# Cumulative atomic multipole moments in minimal-basis LiH

## 1. Atomic shares of a molecular moment

Let a molecule consist of point cores of charge $c_A$ at positions $\mathbf R_A=(X_A,Y_A,Z_A)$ and an electron density $n(\mathbf r)$. Charges are in units of the elementary charge $e$ and lengths in bohr, $a_0$. The charge density and its Cartesian moments, with no trace removed, are

$$\rho(\mathbf r)=\sum_A c_A\,\delta(\mathbf r-\mathbf R_A)-n(\mathbf r),\qquad \mathcal M^{ijk}=\int x^iy^jz^k\rho\,d^3r .$$

With this sign convention a dipole points from negative to positive charge.

Take real basis functions $\chi_\alpha$, each attached to one atom, and write $n=\sum_{\alpha\beta}P_{\alpha\beta}\chi_\alpha\chi_\beta$ with a symmetric matrix $P$. The **Mulliken partition** gives atom $A$ the terms whose first index belongs to $A$:

$$\rho_A=c_A\,\delta(\mathbf r-\mathbf R_A)-\sum_{\alpha\in A}\sum_\beta P_{\alpha\beta}\chi_\alpha\chi_\beta .$$

A product of functions on two different atoms is thereby shared equally between them. The $\rho_A$ add up to $\rho$, so the **raw atomic moments** add up to the molecular ones:

$$m_A^{ijk}=\int x^iy^jz^k\rho_A\,d^3r,\qquad \sum_A m_A^{ijk}=\mathcal M^{ijk}. \tag{1}$$

The atomic charge is $q_A=m_A^{000}$. The higher raw moments contain coordinates measured from the global origin, so they mix the shape of an atom with its position.

## 2. The two-function model

Two basis functions, one on each atom, form the smallest basis that has a product to share. Merge the Li nucleus and its two inner electrons into a point core of charge $+1$, and let the proton be the second core. Put both on the $z$ axis, at

$$Z_{\rm Li}=t,\qquad Z_{\rm H}=t+R .$$

Changing $t$ moves the origin along the bond and leaves the molecule as it is. Each atom carries one normalized s Gaussian,

$$\chi_{\rm Li}=\left(\frac{2a}{\pi}\right)^{3/4}e^{-a|\mathbf r-\mathbf R_{\rm Li}|^2},\qquad \chi_{\rm H}=\left(\frac{2b}{\pi}\right)^{3/4}e^{-b|\mathbf r-\mathbf R_{\rm H}|^2}.$$

Two electrons occupy the normalized orbital

$$\psi=\frac{\chi_{\rm Li}+\lambda\chi_{\rm H}}{\sqrt D},\qquad D=1+\lambda^2+2\lambda S,$$

where $S$ is the overlap integral of the two functions. The assumed parameters are $R$ = 3 $a_0$, $a$ = 0.1 $a_0^{-2}$, $b$ = 0.3 $a_0^{-2}$ and $\lambda$ = 2. All numbers below belong to this model.

> **Predict.** The density $n=2\psi^2$ contains the product $\chi_{\rm Li}\chi_{\rm H}$. Is this product centered at the midpoint of the bond, nearer Li, or nearer H?

With $p=a+b$, completing the square gives

$$a(z-t)^2+b(z-t-R)^2=p\,(z-t-d)^2+\frac{ab}{p}R^2,\qquad d=\frac{bR}{p}.$$

The product is a spherical Gaussian at distance $d$ from Li and $h=R-d=aR/p$ from H. Since $b>a$, it lies nearer H: $d$ = 2.25 $a_0$ and $h$ = 0.750 $a_0$. Its integral is

$$S=\left(\frac{2\sqrt{ab}}{p}\right)^{3/2}e^{-abR^2/p},$$

which equals 0.4103. The electron density is therefore a sum of three spherical Gaussian clouds. A cloud proportional to $e^{-\gamma r^2}$ has variance $1/(2\gamma)$ along each axis, which gives the last column.

| Cloud | Center on $z$ | Electrons | Variance in $a_0^2$ |
|---|---|---|---|
| Li | $t$ | $N_{\rm Li}=2/D$ = 0.3011 | $v_{\rm Li}=1/(4a)$ = 2.50 |
| H | $t+R$ | $N_{\rm H}=2\lambda^2/D$ = 1.2046 | $v_{\rm H}=1/(4b)$ = 0.833 |
| Overlap | $t+d$ | $N_o=4\lambda S/D$ = 0.4943 | $v_o=1/(2p)$ = 1.25 |

The three populations add up to 2.

## 3. Charges and raw moments

Give Li a fraction $w$ of the overlap cloud and H the rest; the Mulliken partition is $w=1/2$. Denote the share of atom $A$ by $W_A$ and the offset of the overlap center from its nucleus by $s_A$:

$$W_{\rm Li}=wN_o,\quad s_{\rm Li}=d,\qquad W_{\rm H}=(1-w)N_o,\quad s_{\rm H}=-h .$$

Each atom now consists of a core, its own cloud and a displaced piece of the overlap cloud. Its charge is

$$q_A=1-N_A-W_A .$$

For $w=1/2$ this reduces to $q_{\rm Li}=-q_{\rm H}=(\lambda^2-1)/D$, which is 0.4517.

Abbreviate the axial moments as $m_A^{(k)}=m_A^{00k}$, and likewise for other moments. For a normalized Gaussian of center $u$ and variance $v$, the odd powers of $z-u$ average to zero and $(z-u)^2$ averages to $v$. The averages $G_k(u,v)$ of $z^k$ are then

$$G_0=1,\qquad G_1=u,\qquad G_2=u^2+v,\qquad G_3=u^3+3uv .$$

Adding the three pieces of atom $A$ gives

$$m_A^{(k)}=Z_A^k-N_A\,G_k(Z_A,v_A)-W_A\,G_k(Z_A+s_A,v_o). \tag{2}$$

> **Predict.** Write out $k=1$. Which term changes when the origin moves, and what must be subtracted to remove it?

## 4. Removing the origin, order by order

For $k=1$, equation (2) reads

$$m_A^{(1)}=q_AZ_A-W_As_A .$$

The first term is the moment of the atomic charge placed at the nucleus. Subtracting it defines the first **cumulative moment**, the atomic dipole:

$$M_A^{(1)}=m_A^{(1)}-Z_Aq_A=-W_As_A. \tag{3}$$

The position $Z_A$ has dropped out. The dipole is negative on Li and positive on H, because the shared electrons lie on the positive side of Li and on the negative side of H. The zeroth cumulative moment is defined as $M_A^{(0)}=q_A$.

> **Predict.** At second order you will subtract $Z_A^2q_A$ and a multiple of $Z_A$ times a first moment. What is the multiple, and is the first moment the raw or the cumulative one?

Collect the powers of $Z_A$ in equation (2):

$$m_A^{(2)}=q_AZ_A^2+2Z_A(-W_As_A)-N_Av_A-W_A(s_A^2+v_o).$$

The multiple is 2, and the bracket beside it is the cumulative dipole. Hence

$$M_A^{(2)}=m_A^{(2)}-2Z_AM_A^{(1)}-Z_A^2q_A=-N_Av_A-W_A(s_A^2+v_o). \tag{4}$$

Using the raw dipole in this subtraction would give $M_A^{(2)}-2Z_A^2q_A$, which depends on the origin for a charged atom.

> **Predict.** The weights of the subtracted terms were 1 at first order and 2, 1 at second order. Write down the third-order subtraction. Does the atom's own cloud survive it?

The expansion is

$$m_A^{(3)}=q_AZ_A^3+3Z_A^2(-W_As_A)+3Z_A\left[-N_Av_A-W_A(s_A^2+v_o)\right]-W_A(s_A^3+3s_Av_o).$$

The weights are the binomial coefficients 3, 3, 1:

$$M_A^{(3)}=m_A^{(3)}-3Z_AM_A^{(2)}-3Z_A^2M_A^{(1)}-Z_A^3q_A=-W_A(s_A^3+3s_Av_o). \tag{5}$$

The atom's own cloud drops out, since it is symmetric about the nucleus. Each of the results (3) to (5) is equation (2) evaluated at $Z_A=0$. The subtraction has thus moved the origin to nucleus $A$.

The table gives the Mulliken values, in units of $e\,a_0^k$, for two origins. Either raw column, with its own nuclear positions, leads to the same last column.

| Atom | $k$ | Raw, $t=0$ | Raw, $t$ = 5 $a_0$ | Cumulative |
|---|---|---|---|---|
| Li | 0 | 0.452 | 0.452 | 0.452 |
| Li | 1 | -0.556 | 1.702 | -0.556 |
| Li | 2 | -2.313 | 3.419 | -2.313 |
| Li | 3 | -4.900 | -24.836 | -4.900 |
| H | 0 | -0.452 | -0.452 | -0.452 |
| H | 1 | -1.170 | -3.428 | 0.185 |
| H | 2 | -4.405 | -27.396 | -1.452 |
| H | 3 | -19.458 | -229.732 | 0.799 |

The transverse moments need no subtraction, because $X_A=Y_A=0$. They are $M_A^{200}=M_A^{020}=-N_Av_A-W_Av_o$. The traceless atomic quadrupole, defined by the first equality below, is

$$\Theta_A=M_A^{002}-\tfrac12\left(M_A^{200}+M_A^{020}\right)=-W_As_A^2 .$$

The variances cancel, leaving -1.251 $e\,a_0^2$ on Li and -0.139 $e\,a_0^2$ on H.

## 5. Putting the molecule together again

The two cores and three clouds give the molecular moments without any partition:

$$\mathcal M^{(k)}=\sum_A\left[Z_A^k-N_AG_k(Z_A,v_A)\right]-N_oG_k(t+d,v_o). \tag{6}$$

For $k=1$ the terms in $t$ cancel, since the molecule is neutral. The dipole is

$$\mu=(1-N_{\rm H})R-N_od, \tag{7}$$

which equals -1.726 $e\,a_0$, or −4.39 debye.

> **Predict.** Is $\mu$ equal to $M_{\rm Li}^{(1)}+M_{\rm H}^{(1)}$?

That plain sum is -0.371 $e\,a_0$. It lacks the terms $Z_Aq_A$ removed in equation (3), which add up to $-q_{\rm Li}R$ = -1.355 $e\,a_0$. The two contributions together give $\mu$, and the charges supply 78.5 percent of it.

At each order the subtracted terms must be put back before the atoms are added:

$$\mathcal M^{(k)}=\sum_A\sum_{k'=0}^{k}\binom{k}{k'}Z_A^{k-k'}M_A^{(k')}. \tag{8}$$

For $t$ = 5 $a_0$ the comparison, in units of $e\,a_0^k$, is as follows.

| $k$ | Plain sum $\sum_AM_A^{(k)}$ | Weighted sum (8) | Direct value (6) |
|---|---|---|---|
| 1 | -0.371 | -1.726 | -1.726 |
| 2 | -3.765 | -23.977 | -23.977 |
| 3 | -4.101 | -254.568 | -254.568 |

The cumulative moments do not contain $t$. Any dependence of a molecular moment on the origin therefore enters equation (8) through the powers of $Z_A$.

## 6. Changing the partition

> **Predict.** Raise $w$, so that Li receives more of the overlap cloud. Which of the atomic charges, the atomic dipoles and the molecular dipole change?

The two contributions to the molecular dipole are

$$\sum_Aq_AZ_A=-(1-N_{\rm Li})R+wN_oR,\qquad \sum_AM_A^{(1)}=N_oh-wN_oR .$$

Both depend on $w$, with opposite slopes. Their sum is $-(1-N_{\rm Li})R+N_oh$, which becomes equation (7) on inserting $h=R-d$ and $N_{\rm Li}+N_{\rm H}+N_o=2$. In the table, charges are in $e$ and dipoles in $e\,a_0$.

| $w$ | $q_{\rm Li}$ | $-q_{\rm Li}R$ | $M_{\rm Li}^{(1)}$ | $M_{\rm H}^{(1)}$ | Sum of the three dipoles |
|---|---|---|---|---|---|
| 0 | 0.699 | -2.097 | 0 | 0.371 | -1.726 |
| $h/R$ = 0.25 | 0.575 | -1.726 | -0.278 | 0.278 | -1.726 |
| 1/2 | 0.452 | -1.355 | -0.556 | 0.185 | -1.726 |
| 1 | 0.205 | -0.614 | -1.112 | 0 | -1.726 |

At $w=h/R$ the two atomic dipoles cancel, and the charges reproduce $\mu$ by themselves. Every row describes the same density. The atomic moments are thus independent of the origin but dependent on the partition.

How much of the molecular dipole belongs to the charges, and how much to the atomic dipoles? The plot shows both contributions and their total against $w$, with the density held fixed at $R$ = 3 $a_0$, $a$ = 0.1 $a_0^{-2}$, $b$ = 0.3 $a_0^{-2}$ and $\lambda$ = 2. The two lines have opposite slopes $\pm N_oR$, so the total stays at -1.726 $e\,a_0$: below $w=h/R$ the charges overshoot $\mu$ and the atomic dipoles oppose them, while above it the two contributions have the same sign.

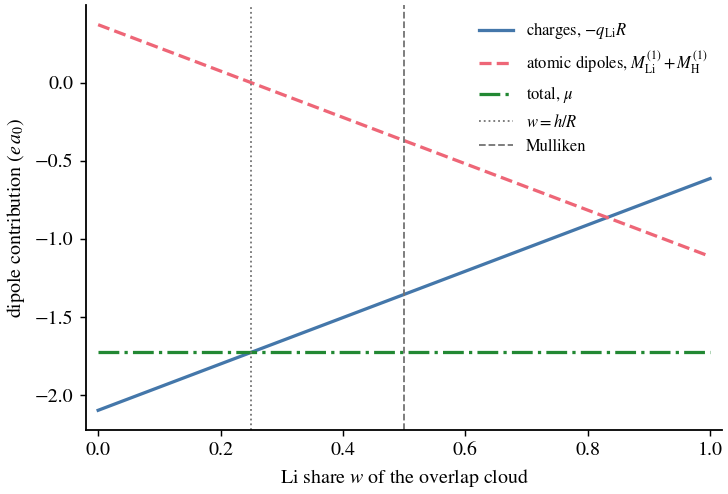

## 7. The general statement

Consider any molecule and any partition that meets three premises:

1. The atomic densities add up to the total, $\sum_A\rho_A=\rho$.
2. Each $\rho_A$ is one distribution, used at every order and unchanged at each physical point when the origin is moved. The axes keep their directions.
3. The moment integrals converge absolutely up to the order considered.

> **Predict.** Extend equations (3) to (5) to $x^iy^jz^k$. Which integral should the result equal?

Start from $M_A^{000}=q_A$ and define

$$M_A^{ijk}=m_A^{ijk}-{\sum_{i'j'k'}}'\binom{i}{i'}\binom{j}{j'}\binom{k}{k'}X_A^{i-i'}Y_A^{j-j'}Z_A^{k-k'}M_A^{i'j'k'}. \tag{9}$$

The sum runs over $0\le i'\le i$, $0\le j'\le j$ and $0\le k'\le k$. The prime on it excludes the term $(i',j',k')=(i,j,k)$. At first order, equation (9) is the vector relation $\boldsymbol\mu_A=\mathbf m_A-q_A\mathbf R_A$ between the cumulative and the raw dipole.

**The moments are referred to the nucleus.** Introduce

$$C_A^{ijk}=\int(x-X_A)^i(y-Y_A)^j(z-Z_A)^k\rho_A\,d^3r .$$

In equation (1) write $x=(x-X_A)+X_A$, and likewise for $y$ and $z$. The binomial theorem gives

$$m_A^{ijk}=\sum_{i'j'k'}\binom{i}{i'}\binom{j}{j'}\binom{k}{k'}X_A^{i-i'}Y_A^{j-j'}Z_A^{k-k'}C_A^{i'j'k'},$$

now with the top term included. That term has weight 1, and solving for it shows that the $C_A$ obey recursion (9). They also start from $C_A^{000}=q_A$. Induction on the order $i+j+k$ then gives $M_A^{ijk}=C_A^{ijk}$.

**They are independent of the origin.** Moving the origin changes $\mathbf r$ and $\mathbf R_A$ by the same vector. Their difference is unchanged, and by premise 2 so is $\rho_A$. Hence $C_A^{ijk}$ keeps its value.

**They restore the molecular moments.** Move the sum in equation (9) to the other side, add over the atoms and use premise 1:

$$\mathcal M^{ijk}=\sum_A\sum_{i'j'k'}\binom{i}{i'}\binom{j}{j'}\binom{k}{k'}X_A^{i-i'}Y_A^{j-j'}Z_A^{k-k'}M_A^{i'j'k'}. \tag{10}$$

Atomic moments through a given order therefore restore all molecular moments through that order. Equation (8) is the case $i=j=0$. The proof uses neither the Gaussian form nor the equal sharing, so it covers every fixed $w$ of the model.

## 8. Testing the second premise

> **Predict.** In the model, let Li take a fraction $w_0$ of the overlap cloud in the charge and a different fraction $w_1$ in the raw dipole, with H taking the rest each time. Both moments are still additive. Which conclusion survives?

The restoration (10) survives, because it follows from the recursion and from the additivity of the raw moments. The Li dipole, however, becomes

$$M_{\rm Li}^{(1)}=(1-N_{\rm Li})t-w_1N_o(t+d)-(1-N_{\rm Li}-w_0N_o)\,t=(w_0-w_1)N_ot-w_1N_od .$$

For $N_o\ne0$ this is independent of $t$ if and only if $w_0=w_1$. Additivity is thus sufficient to restore the molecular moments, while the model's atomic dipole is free of the origin when the charge and the raw dipole come from the same atomic density.